# Poisson roughness of random deposition

## Model and conventions

A flat substrate is divided into $N\ge 2$ columns on a square lattice with periodic boundaries. Column $i$ holds $n_i$ deposited atoms and has the height $h_i=an_i$, where $a$ is the height of one layer. Three premises define random deposition.

1. **Stacking.** Every $n_i$ is zero at time $t=0$. Atoms stack without voids or overhangs, and none desorbs.
2. **Arrival.** In a short time $dt$ a column receives one atom with probability $F\,dt$, up to terms of higher order in $dt$. Arrivals are independent of those on other columns, of earlier arrivals and of the shape of the surface. The flux $F$, in monolayers per unit time, is constant.
3. **No diffusion.** An atom stays on the column where it lands.

The coverage in monolayers is $\theta=Ft$. Angle brackets denote an average over repeated growth runs. The root-mean-square (rms) width $W$ is defined by

$$W^2=\left\langle\left(h_i-\langle h_i\rangle\right)^2\right\rangle ,$$

which is the same for every column because the premises treat all columns alike.

> **Predict.** One monolayer supplies, on average, one atom for each column. What fraction of the substrate is still bare after this dose: none, about a third, or a half?

## Problem 1. The height of one column

Find the probability $P_n(\theta)$ that a column holds $n$ atoms at coverage $\theta$. Evaluate the bare fraction after one monolayer.

**Solution.** During $dt$ the coverage rises by $d\theta=F\,dt$. A column holds $n$ atoms at the end of this interval if it held $n$ and received none, or if it held $n-1$ and received one. To first order in $d\theta$,

$$P_n(\theta+d\theta)=(1-d\theta)\,P_n(\theta)+d\theta\,P_{n-1}(\theta).$$

The limit $d\theta\to0$ gives the master equation

$$\frac{dP_n}{d\theta}=P_{n-1}-P_n , \tag{1}$$

with $P_{-1}=0$. The flat start means $P_0(0)=1$ and $P_n(0)=0$ for $n\ge1$.

Substituting $P_n=e^{-\theta}Q_n$ removes the loss term and leaves $dQ_n/d\theta=Q_{n-1}$, with $Q_0=1$. Integration from zero gives $Q_1=\theta$, then $Q_2=\theta^2/2$, and by induction $Q_n=\theta^n/n!$. Hence

$$P_n(\theta)=\frac{\theta^n}{n!}\,e^{-\theta}. \tag{2}$$

This is the Poisson distribution. It is also the expected fraction of columns that hold $n$ atoms.

At $\theta=1$ the bare fraction is $P_0=e^{-1}$, or 36.8 %. The same fraction holds one atom, and the remaining 26.4 % hold two or more. Higher layers therefore begin before the first is complete.

> **Predict.** If the coverage is multiplied by four, does the width stay the same, double, or become four times as large?

## Problem 2. The width and the growth exponent

Calculate the mean height and $W$. Find the growth exponent $\beta$, defined by $W\propto t^{\beta}$ at constant flux.

**Solution.** The moments follow from the generating function, which the exponential series sums:

$$G(z)=\sum_{n=0}^{\infty}P_nz^n=e^{-\theta}\sum_{n=0}^{\infty}\frac{(\theta z)^n}{n!}=e^{\theta(z-1)}. \tag{3}$$

Differentiating once and twice at $z=1$ gives

$$\langle n\rangle=G'(1)=\theta,\qquad \langle n(n-1)\rangle=G''(1)=\theta^2 .$$

Adding these yields $\langle n^2\rangle=\theta^2+\theta$, so the variance is $\langle n^2\rangle-\langle n\rangle^2=\theta$. Multiplication by the layer height gives the mean thickness $d=a\theta$ and the width

$$\boxed{W=a\sqrt{\theta}} \tag{4}$$

With $\theta=Ft$ this reads $W=a\sqrt{F}\,t^{1/2}$, and therefore

$$\beta=\frac{d\ln W}{d\ln t}=\frac12$$

at every $t>0$. Four times the coverage doubles the width.

Equation (4) contains flux and time through their product, so slower growth to the same coverage gives the same roughness. In terms of the thickness, $W=\sqrt{ad}$. The relative width is $W/d=1/\sqrt{\theta}$, which falls while the width itself rises.

> **Predict.** Compare two neighbouring columns, and then two columns far apart. Which pair has the larger mean-square height difference?

## Problem 3. Lateral correlation

With $\delta h_i=h_i-a\theta$, find the covariance $C_{ij}=\langle\delta h_i\,\delta h_j\rangle$ and the height-difference function $H_{ij}=\langle(h_i-h_j)^2\rangle$. Find also the probability that two different columns are level with each other.

**Solution.** By premise 3 the height of a column is set by its own arrivals, and by premise 2 these are independent of the arrivals elsewhere. The joint probability for two different columns is thus the product $P_nP_m$. For $i\ne j$ the covariance factorises into $\langle\delta h_i\rangle\langle\delta h_j\rangle=0$, while for $i=j$ it equals $W^2$. With the Kronecker symbol $\delta_{ij}$,

$$C_{ij}=a^2\theta\,\delta_{ij}. \tag{5}$$

All columns have the same mean height, so $h_i-h_j=\delta h_i-\delta h_j$. Expanding the square gives

$$H_{ij}=C_{ii}+C_{jj}-2C_{ij}=2a^2\theta\qquad(i\ne j). \tag{6}$$

The separation of the columns does not appear. Neighbours and distant columns have the same rms height difference, $\sqrt2\,W$, and no lateral correlation develops at any coverage.

Two columns are level when both hold the same number of atoms. Summing over that number gives

$$P_{\mathrm{level}}=\sum_{n=0}^{\infty}P_n^2=e^{-2\theta}\sum_{n=0}^{\infty}\frac{\theta^{2n}}{(n!)^2}=e^{-2\theta}I_0(2\theta), \tag{7}$$

where the last sum is the power series of the modified Bessel function $I_0$.

> **Predict.** A small substrate has few columns to differ from one another. Does its roughness stop growing after a long enough time?

## Problem 4. A finite substrate

The width of a single sample is measured from that sample's own mean height:

$$\bar h=\frac1N\sum_i h_i,\qquad w^2=\frac1N\sum_i\left(h_i-\bar h\right)^2 .$$

(a) Find $\langle w^2\rangle$ and decide whether it saturates, that is, tends to a finite limit as $t\to\infty$ at fixed $N$.

(b) Repeat the calculation for runs that are stopped after a fixed total number $M$ of atoms, with $\theta=M/N$.

**Solution.** (a) Write $h_i-\bar h=\delta h_i-\delta\bar h$, where $\delta\bar h=\bar h-a\theta$ is the mean of the $\delta h_i$. Then

$$w^2=\frac1N\sum_i\delta h_i^2-\left(\delta\bar h\right)^2 .$$

The first term averages to $W^2$. By equation (5) the second averages to $N^{-2}\sum_{i,j}C_{ij}=a^2\theta/N$. Thus

$$\langle w^2\rangle=W^2-\frac{a^2\theta}{N}=a^2\theta\left(1-\frac1N\right). \tag{8}$$

The size of the substrate changes the prefactor and leaves the proportionality to $\theta$ intact. For every $N\ge2$ the width grows without limit, with $\beta=1/2$. There is no saturation. A roughness exponent $\alpha$, defined by a saturated width proportional to $L^{\alpha}$ on a substrate of side $L$, therefore does not exist in this model.

(b) Each of the $M$ atoms lands on a given column with probability $1/N$, independently of the others. The number $n_i$ is now binomial, with variance

$$M\,\frac1N\left(1-\frac1N\right)=\theta\left(1-\frac1N\right).$$

Since $\bar h=a\theta$ in every run, $\langle w^2\rangle$ is $a^2$ times this variance. This is again the right-hand side of equation (8).

Fixing the total imposes $\sum_j\delta h_j=0$. Multiplying by $\delta h_i$ and averaging gives $C_{ii}+(N-1)C_{ij}=0$ for $j\ne i$, because all pairs are equivalent. Hence $C_{ij}=-a^2\theta/N$. This covariance is the same at all separations and vanishes as $N\to\infty$, so it defines no lateral length. The remaining problems use runs of fixed duration, as in part (a).

> **Predict.** Suppose that waves scattered from successive layers cancel each other. Does the reflected intensity recover each time another monolayer has been deposited?

## Problem 5. The width in a diffraction signal

Assume kinematic scattering: the top of every column scatters once, with the same amplitude and without shadowing. For a scattering vector of magnitude $q$ normal to the substrate, one layer shifts the phase by $\phi=qa$. The specular amplitude, normalised to that of the flat surface, is

$$A=\frac1N\sum_j e^{\mathrm{i}\phi n_j}.$$

Find the mean intensity $R=\langle|A|^2\rangle$ and express $W$ through it.

**Solution.** The squared modulus is a double sum over columns:

$$R=\frac1{N^2}\sum_{j,k}\left\langle e^{\mathrm{i}\phi(n_j-n_k)}\right\rangle .$$

Each of the $N$ terms with $j=k$ equals 1. Each of the other $N(N-1)$ terms factorises, by independence, into $G(e^{\mathrm{i}\phi})\,G(e^{-\mathrm{i}\phi})$. By equation (3) this product is $\exp[\theta(2\cos\phi-2)]$, so

$$R=\frac1N+\left(1-\frac1N\right)e^{-2\theta(1-\cos\phi)}. \tag{9}$$

Now take $N\to\infty$, and use $1-\cos\phi=2\sin^2(\phi/2)$ together with $\theta=W^2/a^2$. For $0<\phi<2\pi$,

$$R=\exp\left[-\frac{4W^2}{a^2}\sin^2\frac{\phi}{2}\right],\qquad W=\frac{a\sqrt{-\ln R}}{2\sin(\phi/2)}. \tag{10}$$

Successive layers cancel at $\phi=\pi$. If each layer were completed before the next began, a surface with a fraction $f$ of its top layer filled would give $R=[(1-f)-f]^2=(1-2f)^2$, which returns to 1 with each completed layer. For random deposition, equation (10) instead gives $R=e^{-4\theta}$. The intensity falls monotonically and does not recover.

> **Predict.** Now let the atoms move. Does every kind of hop smooth the surface, or does the answer depend on the layer in which the hop ends?

## Problem 6. When the Poisson width is an upper bound

Keep premises 1 and 2. Replace premise 3 by allowing the top atom of a column to hop to the top of another column, under rules that are the same everywhere on the lattice. Find how $W$ changes, and give a condition under which $a\sqrt\theta$ bounds it from above.

**Solution.** Let $M=\sum_i n_i$ be the number of atoms present, and follow the quantity

$$S=\frac{Nw^2}{a^2}=\sum_i n_i^2-\frac{M^2}{N}$$

through the two kinds of event.

*An arrival* on column $i$ raises both $n_i$ and $M$ by one, so

$$\Delta S=2n_i+1-\frac{2M+1}{N}.$$

Every column is equally likely to be hit, and the mean of $n_i$ over the columns is $M/N$. An arrival therefore adds $1-1/N$ to $S$ on average, whatever the shape of the surface. The mean number of arrivals is $N\theta$, and together they contribute $N\theta(1-1/N)$.

*A hop* from column $i$ to column $j$ leaves $M$ unchanged. With the occupations taken before the hop,

$$\Delta S=(n_i-1)^2+(n_j+1)^2-n_i^2-n_j^2=-2\left[n_i-(n_j+1)\right].$$

The atom leaves layer $n_i$ and enters layer $n_j+1$, so the square bracket is the number of layers that it descends. A downward hop lowers $S$, a hop within a layer leaves it unchanged, and an upward hop raises it.

Let $ND$ be the total number of layers descended in all hops up to coverage $\theta$, with ascents counted as negative. Then $D$ is the net descent per column. Adding both contributions to the initial value $S=0$ gives

$$\langle S\rangle=N\theta\left(1-\frac1N\right)-2N\langle D\rangle . \tag{11}$$

Hops do not alter $\bar h$, and all columns remain statistically equivalent. The relation $\langle w^2\rangle=W^2-a^2\theta/N$ from Problem 4 therefore still holds. Combining it with equation (11) yields

$$W^2=a^2\left(\theta-2\langle D\rangle\right). \tag{12}$$

If no hop carries an atom to a higher layer, then $D\ge0$ and

$$W\le a\sqrt\theta . \tag{13}$$

Equality holds if all hops stay within a layer, however frequent they are. A net upward transport, $\langle D\rangle<0$, makes the width larger than the Poisson value. The bound thus rests on premises 1 and 2 and on the absence of net upward transport.

> **Predict.** After 20 monolayers without diffusion, do most columns hold 20 atoms? Is the width closer to one layer, five layers or ten?

## Problem 7. A model of Si on Si(001)

Silicon is deposited on Si(001) at 300 K to a coverage of 20 monolayers. Represent the film by the column model with $N\to\infty$ and an assumed layer height of 0.14 nm. Assume also that no atom hops at this temperature. The numerical results are those of this model.

(a) Find the mean thickness, the width and the rms height difference between neighbouring columns.

(b) Find the fraction of columns at the mean height, the fraction within $W$ of it, and the probability that two neighbours are level.

(c) At what phase $\phi$ between 0 and $\pi$ is the specular intensity $1/e$ of its value for the flat surface?

(d) Now allow hops within a layer or downward. What mean descent per deposited atom would account for a made-up width reading of 0.3 nm, and what is the largest possible width?

**Solution.** (a) The mean thickness $d=a\theta$ is 2.80 nm. By equation (4) the width is $\sqrt\theta$ layers, which is 4.47 layers or 0.63 nm. This amounts to 22.4 % of the thickness. By equation (6), neighbouring columns have an rms height difference $\sqrt2\,W$ of 0.89 nm.

(b) Equation (2) with $n=\theta$ puts 8.88 % of the columns at the mean height, fewer than one in ten. The heights within $W$ of the mean are those with $|n-\theta|\le\sqrt\theta$, so $n$ runs from 16 to 24. Summing equation (2) over this range gives 68.7 % of the columns. By equation (7), two neighbours are level with a probability of 6.33 %.

(c) Setting $R=1/e$ in equation (10) gives

$$\phi=2\arcsin\frac{1}{2\sqrt\theta}.$$

This phase is 0.224 rad, and the corresponding scattering vector $q=\phi/a$ is 1.60 nm⁻¹. Between this phase and $\pi$ the intensity decreases further.

(d) A column receives $\theta$ atoms on average, so the mean descent per atom is $\langle D\rangle/\theta$. Solving equation (12) for it gives

$$\frac{\langle D\rangle}{\theta}=\frac12\left(1-\frac{W^2}{a^2\theta}\right).$$

The reading of 0.3 nm corresponds to a mean descent of 0.39 layers per atom. The largest width belongs to $\langle D\rangle=0$, and by inequality (13) no combination of level and downward hops can exceed it.

The Poisson width lies above the other two curves at every coverage $\theta>0$, and a larger descent per atom gives a smoother film. The curves show equation (12) for $a$ = 0.14 nm, with $\langle D\rangle/\theta$ held fixed during growth at 0, 1/4 and 0.39 layers per atom. The lowest passes through the reading of 0.3 nm at 20 monolayers, where the Poisson width has reached 0.63 nm.

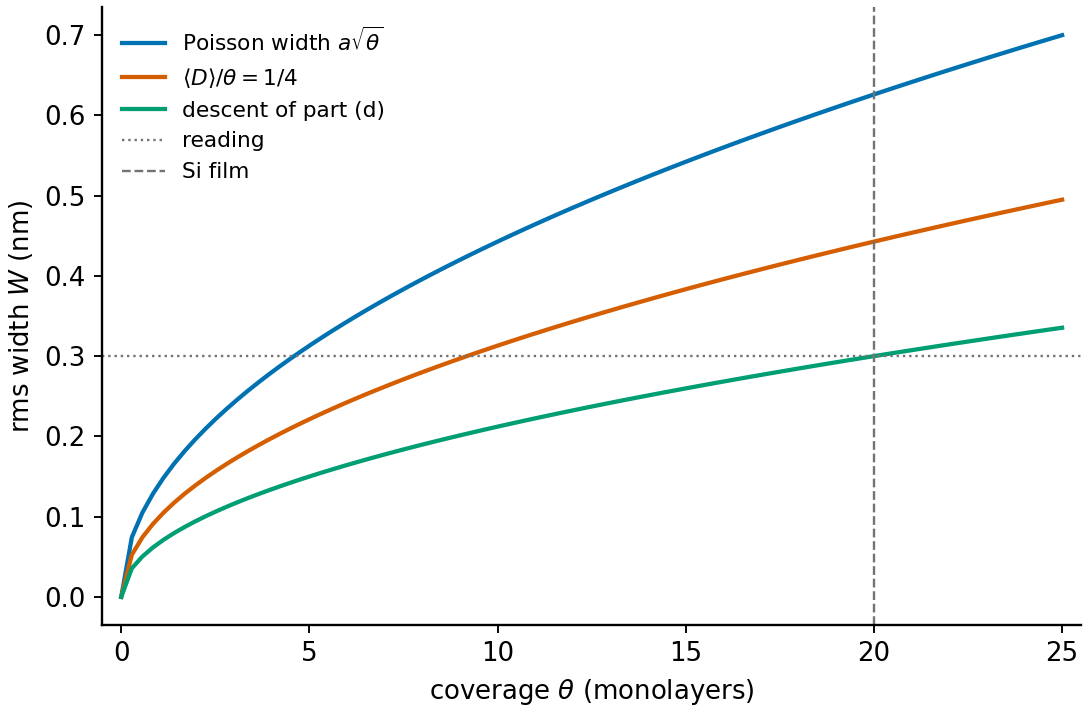

For this model of 20 monolayers of Si on Si(001), the Poisson width $W=a\sqrt\theta$ is **0.63 nm**. It is the roughness without surface diffusion, and it is an upper estimate of the roughness when atoms arrive uniformly at random, stack without voids or desorption, and undergo no net upward transport.